# Margin comments on the log-concavity of yield

**The statement.** A deposition step is set to a design centre $c=(c_T,c_p)$, the offsets of temperature and pressure from a reference point. A run realises $x=c+\xi$, where the disturbance $\xi$ has probability density $f$. The film is accepted when $x$ lies in a region $A$. The yield is

$$Y(c)=\int_A f(x-c)\,dx .$$

If $A$ is convex and $f$ is log-concave and does not depend on $c$, then $Y$ is log-concave: for $0<\lambda<1$ and $c_\lambda=(1-\lambda)c_0+\lambda c_1$,

$$Y(c_\lambda)\ \ge\ Y(c_0)^{1-\lambda}\,Y(c_1)^{\lambda}.$$

Every local maximum of $Y$ with $Y>0$ is then global. The convention is $\ln 0=-\infty$, and offsets run over the whole real line.

## Comment 1, at "the integral inherits log-concavity"

For each fixed $x$, the function $c\mapsto f(x-c)$ is log-concave. This does not settle the matter, because a sum of log-concave functions need not be log-concave; Comment 7 gives a case. The proof needs log-concavity in $c$ and $x$ jointly.

Put $F(c,x)=1_A(x)\,f(x-c)$, where $1_A$ is 1 on $A$ and 0 elsewhere. Take any $x_0,x_1$ and set $x_\lambda=(1-\lambda)x_0+\lambda x_1$.

- If $x_0$ and $x_1$ both lie in $A$, so does $x_\lambda$, by convexity.
- The difference $x_\lambda-c_\lambda$ equals $(1-\lambda)(x_0-c_0)+\lambda(x_1-c_1)$, so log-concavity of $f$ applies to it.

Together these give

$$F(c_\lambda,x_\lambda)\ge F(c_0,x_0)^{1-\lambda}F(c_1,x_1)^{\lambda}.$$

If $x_0$ or $x_1$ lies outside $A$, the right side is zero and the inequality still holds. This is the hypothesis of the Prékopa–Leindler inequality for the three functions $F(c_\lambda,\cdot)$, $F(c_0,\cdot)$ and $F(c_1,\cdot)$. Its conclusion is the same inequality for their integrals over $x$, which is the log-concavity of $Y$.

## Comment 2, at "hence every local maximum is global"

Let $c_0$ be a local maximum with $Y(c_0)>0$, and suppose that some $c_1$ has $Y(c_1)>Y(c_0)$. Then

$$Y(c_\lambda)\ge Y(c_0)\left[\frac{Y(c_1)}{Y(c_0)}\right]^{\lambda}>Y(c_0)$$

for every $\lambda$ between 0 and 1. As $\lambda\to0$ the point $c_\lambda$ approaches $c_0$, so $c_0$ is not a local maximum, a contradiction.

The condition $Y(c_0)>0$ carries weight. With $Y(c_0)=0$ the lower bound is zero and the contradiction disappears. The model below has such points.

## Comment 3, a model small enough to solve

Take a rectangular film-quality window, $|T|\le a$ and $|p|\le q$, with offsets measured from its middle. The two disturbances are independent. The temperature disturbance has the Laplace density $e^{-|\xi_T|/b}/(2b)$; the pressure disturbance is uniform on $[-w,w]$, with $w<q$. The logarithm of the first density is concave, and the second is constant on an interval and zero outside, so both are log-concave.

All parameters are assumed: $a=$ 4 K, $b=$ 2 K, $q=$ 10 Pa and $w=$ 4 Pa. The numbers below belong to this model.

The yield factorises, $Y=G\,H$. With $u=c_T/b$ and $\alpha=a/b$, the temperature factor for $|u|\le\alpha$ is

$$G=\tfrac12\int_{-\alpha}^{u}e^{s-u}ds+\tfrac12\int_u^{\alpha}e^{u-s}ds=1-e^{-\alpha}\cosh u .$$

For $|u|\ge\alpha$ the whole window lies on one side of the centre, and

$$G=e^{-|u|}\sinh\alpha .$$

The pressure factor is the fraction of the interval $[c_p-w,c_p+w]$ that lies inside $[-q,q]$:

$$H=\begin{cases}1,&|c_p|\le q-w,\\[2pt] \dfrac{q+w-|c_p|}{2w},&q-w\le|c_p|\le q+w,\\[4pt] 0,&|c_p|\ge q+w.\end{cases}$$

## Comment 4, log-concavity checked by hand

Inside the window, differentiation gives

$$\frac{d^2\ln G}{du^2}=-\frac{e^{-\alpha}\,(\cosh u-e^{-\alpha})}{(1-e^{-\alpha}\cosh u)^2}<0,$$

since $\cosh u\ge1>e^{-\alpha}$. Outside, $\ln G=\ln\sinh\alpha-|u|$ is linear on each side. At $u=\alpha$ both formulas give the value $e^{-\alpha}\sinh\alpha$ and the slope $-e^{-\alpha}\sinh\alpha$; symmetry covers $u=-\alpha$. The slope of $\ln G$ is therefore continuous and never increases, so $\ln G$ is concave on the whole line.

Where $H>0$, it is the smaller of two concave functions, 1 and $(q+w-|c_p|)/(2w)$, and is concave. The logarithm of a positive concave function is concave. Hence $\ln Y=\ln G+\ln H$ is concave in the plane, as the general statement requires.

A pair of centres shows the inequality at work:

| centre | $c_T$ / K | $c_p$ / Pa | yield |
|---|---|---|---|
| $c_0$ | 6 | 2 | 0.181 |
| $c_1$ | 1 | 12 | 0.212 |
| midpoint | 3.50 | 7 | 0.524 |

The geometric mean of the first two yields is 0.196, which lies below the yield at the midpoint.

## Comment 5, at "log-concave", where one may read "concave"

Keep $|c_p|\le q-w$, so that $H=1$, and move the temperature centre outside the window. There $Y=e^{-|u|}\sinh\alpha$, whose second derivative in $u$ is positive: the yield is convex in $c_T$.

Take centres at 6 K and 10 K. Their yields are 0.181 and 0.0244, and the yield at the midpoint is 0.0664. This equals the geometric mean, so the general inequality holds with equality. It is below the arithmetic mean, 0.103, so concavity fails.

No positive power repairs this. For $r>0$,

$$\frac{d^2Y^r}{du^2}=r^2Y^r>0\qquad(|u|>\alpha).$$

Under the stated premises, the logarithm therefore cannot be replaced by any positive power of the yield.

The difference matters to a search. For $u>\alpha$, a Newton step on $Y$ is $-Y'/Y''=+1$ in units of $b$: it moves the centre by 2 K away from the window. The gradient of $\ln Y$ in $u$ is $-1$ at the same place and points back towards the window. Its second derivative is zero there, so a Newton step on $\ln Y$ is undefined, while a gradient step has the right direction.

## Comment 6, at "the maximum"

Three separate claims hide in the definite article.

**Uniqueness.** The greatest yield in the model is

$$Y_{\max}=1-e^{-a/b}=\text{0.865},$$

reached at $c_T=0$ for every $|c_p|\le q-w$. The maximisers form a segment of length 12 Pa. In general they form a convex set: if $Y(c_0)=Y(c_1)=Y_{\max}$, log-concavity gives $Y(c_\lambda)\ge Y_{\max}$, hence equality.

**Zero yield.** For $|c_p|>q+w$, that is, beyond 14 Pa, the yield vanishes at the centre and in a neighbourhood of it. Each such centre is a local maximum in the weak sense, since no nearby centre does better, and it is not global. These are the points excluded by $Y>0$. A search that starts there receives a zero gradient.

**Existence.** Replace the window by the half-plane $T\ge0$, which is also convex. For $c_T\ge0$ the yield is $1-\tfrac12e^{-c_T/b}$. It rises towards 1 without reaching it. The theorem remains true, with no maximum for it to describe.

## Comment 7, at "convex acceptance region"

Add a second window in temperature, $|T-D|\le h$, with the same pressure limits and with assumed $D=$ 12 K and $h=$ 2 K. The two windows are disjoint, so their union is not convex. The disturbance is unchanged.

With $\delta=D/b$ and $\eta=h/b$, the temperature factor for a centre inside the second window is

$$K(u)=e^{-u}\sinh\alpha+1-e^{-\eta}\cosh(u-\delta).$$

Write $u=\delta+\sigma$. Setting $K'=0$ gives $e^{-\delta-\sigma}\sinh\alpha=-e^{-\eta}\sinh\sigma$, and multiplication by $2e^{\eta+\sigma}$ leads to

$$\sigma=\tfrac12\ln\!\left(1-2e^{\eta-\delta}\sinh\alpha\right).$$

At this point the stationarity condition reduces the second derivative and the value to

$$K''=-e^{\sigma-\eta}<0,\qquad K=1-e^{\sigma-\eta}.$$

The centre $c_T=D+b\sigma=$ 11.95 K, with $|c_p|\le q-w$, is thus a local maximum with yield 0.641. At $c_T=0$ the yield is larger:

$$1-e^{-\alpha}+e^{-\delta}\sinh\eta=\text{0.868}.$$

A local maximum with positive yield that is not global has appeared, so $Y$ is not log-concave. This is also the case promised in Comment 1: $K$ is a sum of two log-concave functions, one for each window.

With the first window alone, the yield has one peak and falls along straight lines outside the window; with both windows, a second, lower peak appears beyond a dip. The yield is plotted on a logarithmic scale against $u=c_T/b$ for $|c_p|\le q-w$, with $a=$ 4 K, $b=$ 2 K, $D=$ 12 K and $h=$ 2 K held fixed.

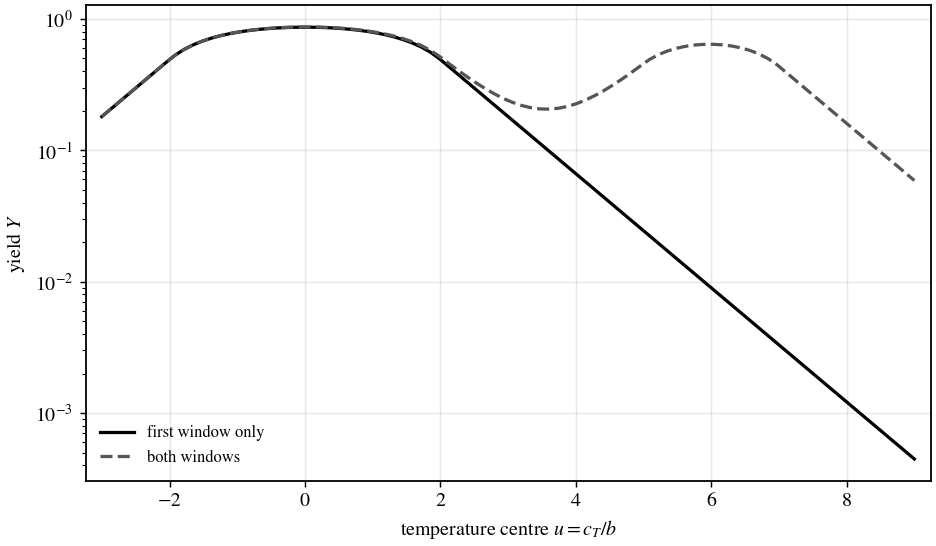

## Comment 8, at "fixed log-concave density"

The phrase contains two premises. Return to the single window with $c_p=0$ and drop them one at a time.

**Not fixed.** Let the Laplace scale depend on the centre: $2b$ at $c_T=0$ and $b$ at $c_T=\pm a/2$. Each density is log-concave. The yield is $1-e^{-\alpha/2}=$ 0.632 at the middle and $1-e^{-\alpha}\cosh(\alpha/2)=$ 0.791 at both outer centres. The midpoint lies below the geometric mean of the ends, so log-concavity fails.

**Not log-concave.** Add to the original Laplace disturbance a shift of $+2a$ or $-2a$, each with probability one half. The yield becomes $\tfrac12[G(u-2\alpha)+G(u+2\alpha)]$. At $c_T=0$ it is $e^{-2\alpha}\sinh\alpha=$ 0.0664. At $c_T=\pm2a$ it is

$$\tfrac12\left(1-e^{-\alpha}+e^{-4\alpha}\sinh\alpha\right)=\text{0.433}.$$

Again the midpoint lies below two equal ends. The window is convex and the density is fixed, so the failure comes from the shape of the density.

## Comment 9, at "convex", in which coordinates?

The proof uses $x=c+\xi$. Convexity must therefore be checked in the coordinates in which the disturbance is additive with a fixed density.

Let $\tau$ and $P>0$ be temperature and pressure in suitable units, and let the film be accepted when $\tau+P\ge1$. In $(\tau,P)$ this region is convex. Suppose that the pressure disturbance is relative, so that the additive coordinate is $y=\ln P$. The rule becomes $\tau+e^y\ge1$. Take two boundary points with $y_0\ne y_1$ and $\tau_i=1-e^{y_i}$. At their midpoint,

$$\tau+e^{y}=1-\tfrac12\left(e^{y_0/2}-e^{y_1/2}\right)^2<1 .$$

The midpoint is rejected, the region is not convex in $(\tau,y)$, and the theorem does not apply. With the opposite rule, $\tau+e^y\le1$, the region is convex in $(\tau,y)$, because it is a sublevel set of a convex function. The theorem then applies if the joint density of the disturbances in $\tau$ and $y$ is fixed and log-concave.